\section*{Which way does the write field move?}

An oxide memory cell has to keep its state for ten years at zero field and has to be rewritten in 10 ns. In my model, both times are set by the same ion hopping through the same film at the same temperature. I ask how the write field responds when I change one condition at a time: the write time, the film thickness, the temperature, the ion charge, the hop distance. A last change lowers the applied voltage and asks for the write time. For each change I first argue for the sign and the size, then calculate.

My baseline is a model oxide film with the thickness of a 5 nm HfO$_2$ cell, held at 300 K. Ten years are entered as 3.156 × 10⁸ s. I use an assumed hop distance $a=$ 0.5 nm, an assumed ion charge $q=ze$ with $z=$ 2, and an assumed attempt frequency $\nu=$ 10¹³ s$^{-1}$. The fields below therefore belong to the model, not to HfO$_2$ as a material.

\section*{The relation I need}

I place independent ions on a line of equivalent sites, spaced by $a$ along the field. The field is uniform, $E=V/L$, and each saddle point lies midway between two sites. A hop along the force then has its barrier $U$ lowered by $qaE/2$, and a hop against it has the barrier raised by the same amount. With
\begin{equation}
u=\frac{qaE}{2kT},\qquad \Gamma_0=\nu\,e^{-U/kT},
\end{equation}
the two hopping rates are
\begin{equation}
\Gamma_\pm=\Gamma_0\,e^{\pm u}.
\end{equation}
Here $\Gamma_0$ is the zero-field rate in one direction, so an ion leaves its site at the total rate $2\Gamma_0$ when $E=0$.

The mean drift velocity is the hop distance times the net rate:
\begin{equation}
v=a(\Gamma_+-\Gamma_-)=2a\Gamma_0\sinh u .
\end{equation}
For diffusion I follow the site number $n$, starting from $n=0$. A hop to $n\pm1$ changes $n^2$ by $\pm2n+1$. At zero field both directions have the rate $\Gamma_0$, the terms in $n$ cancel, and $\langle n^2\rangle$ grows at the rate $2\Gamma_0$. Comparing $\langle x^2\rangle=2\Gamma_0a^2t$ with $\langle x^2\rangle=2Dt$ gives
\begin{equation}
D=a^2\Gamma_0,\qquad v=\frac{2D}{a}\sinh u .
\end{equation}

Next I fix what the two times mean. Retention ends when the root-mean-square displacement on an unbounded line equals $L$. Writing ends when the mean drift has covered $L$. Hence
\begin{equation}
t_{\mathrm r}=\frac{L^2}{2D},\qquad t_{\mathrm w}=\frac{L}{v}=\frac{La}{2D\sinh u}.
\end{equation}
The diffusion coefficient cancels in the ratio $R=t_{\mathrm r}/t_{\mathrm w}$:
\begin{equation}
R=\frac{L}{a}\sinh\frac{qaE}{2kT}.
\end{equation}
Since $\sinh$ increases steadily, there is one solution for the field:
\begin{equation}
E=\frac{2kT}{qa}\,\mathrm{arcsinh}\frac{Ra}{L}.
\end{equation}

The baseline has $R=$ 3.16 × 10¹⁶. The field scale $2kT/(qa)$ is 0.0517 V/nm and the inverse hyperbolic sine is $u=$ 36.4. The required field is 1.88 V/nm, which means 9.41 V across the film.

To see what the nonlinearity does, I replace $\sinh u$ by $u$. The velocity becomes $v=qDE/(kT)$, the ratio becomes $R=qV/(2kT)$, and the required voltage becomes $2kTR/q$, or 8.16 × 10¹⁴ V. This is the voltage-time dilemma. In the linear law the voltage is proportional to $R$; in the hopping law $R$ enters through a logarithm.

\section*{Two tools for the predictions}

The first tool is the form of the result at large argument. Writing $s=Ra/L$, I have
\begin{equation}
\mathrm{arcsinh}\,s-\ln(2s)=\ln\frac{1+\sqrt{1+1/s^2}}{2}.
\end{equation}
Because $\sqrt{1+y}\le 1+y/2$ and $\ln(1+y)\le y$ for $y\ge0$, this difference lies between 0 and $1/(4s^2)$. The baseline has $s=$ 3.16 × 10¹⁵, so I can read the inverse hyperbolic sine as $\ln(2s)$. Multiplying $s$ by a factor $\lambda$, with the field scale unchanged, then shifts the field by
\begin{equation}
\Delta E=\frac{2kT}{qa}\ln\lambda .
\end{equation}
The shift depends on the factor $\lambda$ and not on the starting value of $s$, as long as $s$ is large before and after the change.

For small changes I differentiate the logarithm of the required field. With $w=\tanh u/u$,
\begin{equation}
\frac{dE}{E}=\frac{dT}{T}-\frac{dq}{q}-(1-w)\frac{da}{a}+w\left(\frac{dR}{R}-\frac{dL}{L}\right).
\end{equation}
In the baseline $w=$ 0.0275. Temperature and charge act with full weight, the hop distance with nearly full weight, and $R$ and $L$ with the small weight $w$.

The second tool is the barrier that remains for a forward hop during writing, $W=U-qaE/2$. The net rate has to be $L/(at_{\mathrm w})$, so $\Gamma_+(1-e^{-2u})=L/(at_{\mathrm w})$. With $\Gamma_+=\nu e^{-W/kT}$ this gives
\begin{equation}
W=kT\ln\frac{\nu a t_{\mathrm w}}{L}+kT\ln\left(1-e^{-2u}\right).
\end{equation}
In the baseline $e^{-2u}=$ 2.51 × 10⁻³², so I drop the last term. The remaining barrier is 0.238 eV, out of a zero-field barrier of 1.18 eV. The latter follows from the retention time through $\Gamma_0=L^2/(2a^2t_{\mathrm r})$. A positive $W$ is a premise of the hopping rates, and it holds in each case below.

\section*{Change 1: a shorter write time}

I shorten the write time from 10 ns to 1 ns and leave film and retention alone.

\textbf{Reasoning.} A faster write needs a larger drift velocity, so the field must rise. The ratio $R$ grows by a factor 10, and so does $s$. I expect a shift of $\ln 10$ field scales, while the linear law would ask for ten times the field.

\textbf{Calculation.} The predicted shift is 0.119 V/nm. Putting the new $R$ into the full inverse hyperbolic sine gives $E=$ 2.00 V/nm, a rise of 6.33 \%. The voltage goes from 9.41 V to 10.0 V. The remaining barrier shrinks to 0.179 eV, because the forward hop has to be ten times as fast.

\section*{Change 2: a thicker film}

I double the thickness to 10 nm. The question is incomplete until I say what stays fixed, and the sign depends on it.

\textbf{Reasoning, both times fixed.} If the thicker film must meet the same retention and write times, $R$ is unchanged and $s=Ra/L$ is halved. The field falls by $\ln 2$ field scales. This looks odd, since the ion has twice the distance to cover in the same time. The explanation lies in $D=L^2/(2t_{\mathrm r})$: the thicker film tolerates four times the diffusion coefficient. Drift needs twice the velocity, but an ion four times as mobile is available, so $\sinh u$ may be halved.

\textbf{Reasoning, same material.} If $D$ is fixed instead, the condition for writing reads
\begin{equation}
\sinh u=\frac{La}{2Dt_{\mathrm w}} .
\end{equation}
Now $s$ doubles with $L$, and the field rises by $\ln 2$ field scales. Retention becomes four times as long, and the higher field is the price of it.

\textbf{Calculation.} The predicted shift is 0.0358 V/nm, down in the first case and up in the second. The full formula gives 1.85 V/nm for fixed times and 1.92 V/nm for the same material. In the first case the zero-field barrier has to be lower by $kT\ln4$, which is 35.8 meV.

The voltage rises in both cases, since it carries the extra factor $L$. It becomes 18.5 V for fixed times, less than twice the baseline, and 19.2 V for the same material, more than twice the baseline.

\section*{Change 3: a warmer cell}

I raise the temperature to 360 K, during storage and writing alike. Again two questions hide in one.

\textbf{Reasoning, both times fixed.} With $R$, $a$ and $L$ unchanged, the inverse hyperbolic sine does not move. The field is proportional to $T$, so it rises by the factor $T'/T$. The warm cell needs a higher zero-field barrier to keep ten years, and the field has to lower that barrier by more during writing.

\textbf{Reasoning, same material.} Here I keep $U$ and $\nu$ and take both as independent of temperature. The ions hop faster at every field, so the write field should fall. From the remaining barrier I obtain
\begin{equation}
\frac{qaE}{2}=U-kT\ln\frac{\nu at_{\mathrm w}}{L},
\end{equation}
and therefore
\begin{equation}
\Delta E=-\frac{2k(T'-T)}{qa}\ln\frac{\nu at_{\mathrm w}}{L}.
\end{equation}
The logarithm is positive because $\nu a t_{\mathrm w}/L=$ 10000. The sign is opposite to that of the first case. Retention pays for it, since $t_{\mathrm r}$ is inversely proportional to $\Gamma_0$:
\begin{equation}
\frac{t_{\mathrm r}'}{t_{\mathrm r}}=\exp\left[-\frac{U}{k}\left(\frac1T-\frac1{T'}\right)\right].
\end{equation}

\textbf{Calculation.} With both times fixed, the field rises to 2.26 V/nm and the zero-field barrier must be 1.41 eV. With the same material, the predicted shift is −0.0952 V/nm, and the full formula with the new retention time gives $E=$ 1.79 V/nm. The retention time drops from 3.156 × 10⁸ s to 1.58 × 10⁵ s. The lower write field of the warm cell thus belongs to a cell that no longer meets the ten-year condition.

\section*{Change 4: half the charge, or half the hop}

I compare two changes that both halve the product $qa$. In one the ion has the assumed charge number 1; in the other the assumed hop distance is 0.25 nm. Both times stay fixed, so $D$ is the same as in the baseline.

\textbf{Reasoning.} At a given field the ion gains less energy per hop in both cases, so $E$ must rise. The charge enters through the field scale alone, and halving it doubles the field. The hop distance enters twice. Halving $a$ doubles the field scale, but it also halves $s$, because at fixed $D=a^2\Gamma_0$ the shorter hops occur four times as often. With the new inverse hyperbolic sine equal to $u-\ln2$,
\begin{equation}
\frac{E'}{E}=2\left(1-\frac{\ln 2}{u}\right).
\end{equation}
The shorter hop should therefore cost slightly less than the smaller charge.

\textbf{Calculation.} Half the charge requires 3.76 V/nm. Half the hop distance requires 3.69 V/nm, which is 1.96 times the baseline field.

\section*{Change 5: a lower voltage}

Now I turn the question round. The film is the baseline film, the voltage is multiplied by 0.9, and the write time responds.

\textbf{Reasoning.} The ion drifts more slowly, so the write time grows. Let $f$ be the factor on the voltage. Since $u$ is proportional to the voltage at fixed $T$, $q$, $a$ and $L$,
\begin{equation}
\frac{t_{\mathrm w}'}{t_{\mathrm w}}=\frac{\sinh u}{\sinh(fu)}\simeq e^{(1-f)u},
\end{equation}
where the last form requires $e^{-2fu}\ll1$. The linear law would give the factor $1/f$.

\textbf{Calculation.} The exponential form predicts a factor 38.0, against 1.11 for the linear law. The full ratio of hyperbolic sines gives a write time of 380 ns in place of 10 ns. The logarithm that makes the field insensitive to the write time makes the write time sensitive to the field.

The two curves run together at low voltage and part near $u=1$, which the baseline film reaches at 0.259 V. They give the write time from the hopping law and from the linear law, with $L=$ 5 nm, $T=$ 300 K and the baseline values of $q$, $a$ and $D$ held fixed. Where the hopping law reaches 10 ns, at 9.41 V, the linear law still asks for 8.67 × 10⁵ s.

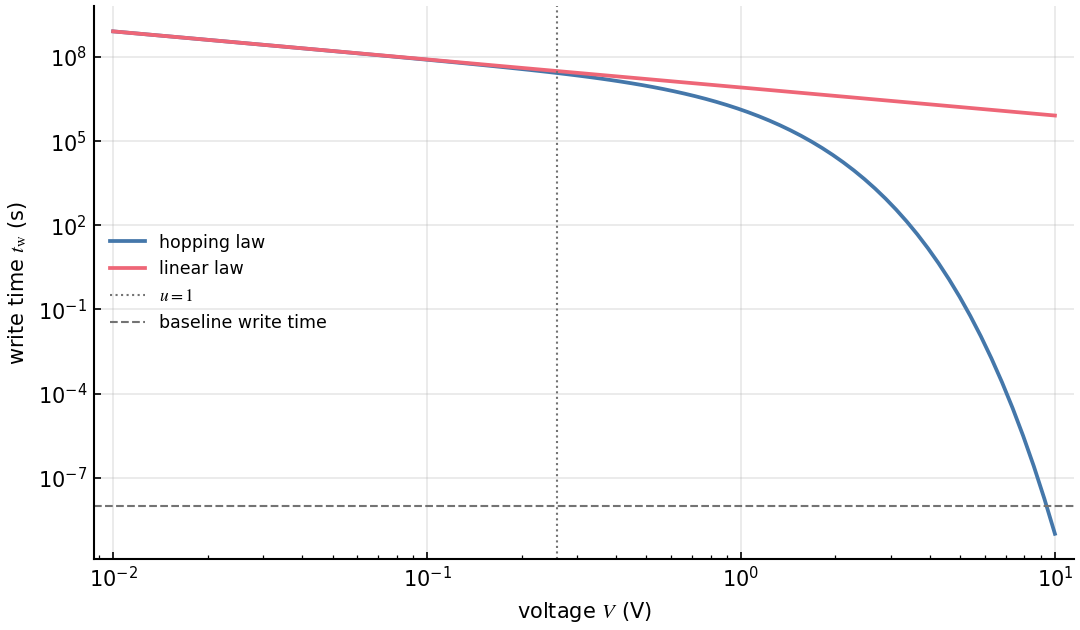

\section*{The answers side by side}

The table lists the required field and voltage. The write time is 10 ns except in the second row.

\begin{center}
\begin{tabular}{llcc}
\hline
Change & Held fixed & $E$ (V/nm) & $V$ (V)\\
\hline
none & -- & 1.88 & 9.41\\
write time 1 ns & retention, film & 2.00 & 10.0\\
thickness 10 nm & both times & 1.85 & 18.5\\
thickness 10 nm & material & 1.92 & 19.2\\
temperature 360 K & both times & 2.26 & 11.3\\
temperature 360 K & material & 1.79 & 8.93\\
charge number 1 & both times & 3.76 & 18.8\\
hop distance 0.25 nm & both times & 3.69 & 18.5\\
\hline
\end{tabular}
\end{center}

The pairs for thickness and temperature show the same pattern. Fixing both times lets the material adapt, and the field follows $R$, $L$ and $T$ in the explicit formula. Fixing the material lets the retention time adapt, so $R$ itself changes, and in both pairs this reverses the sign of the field shift.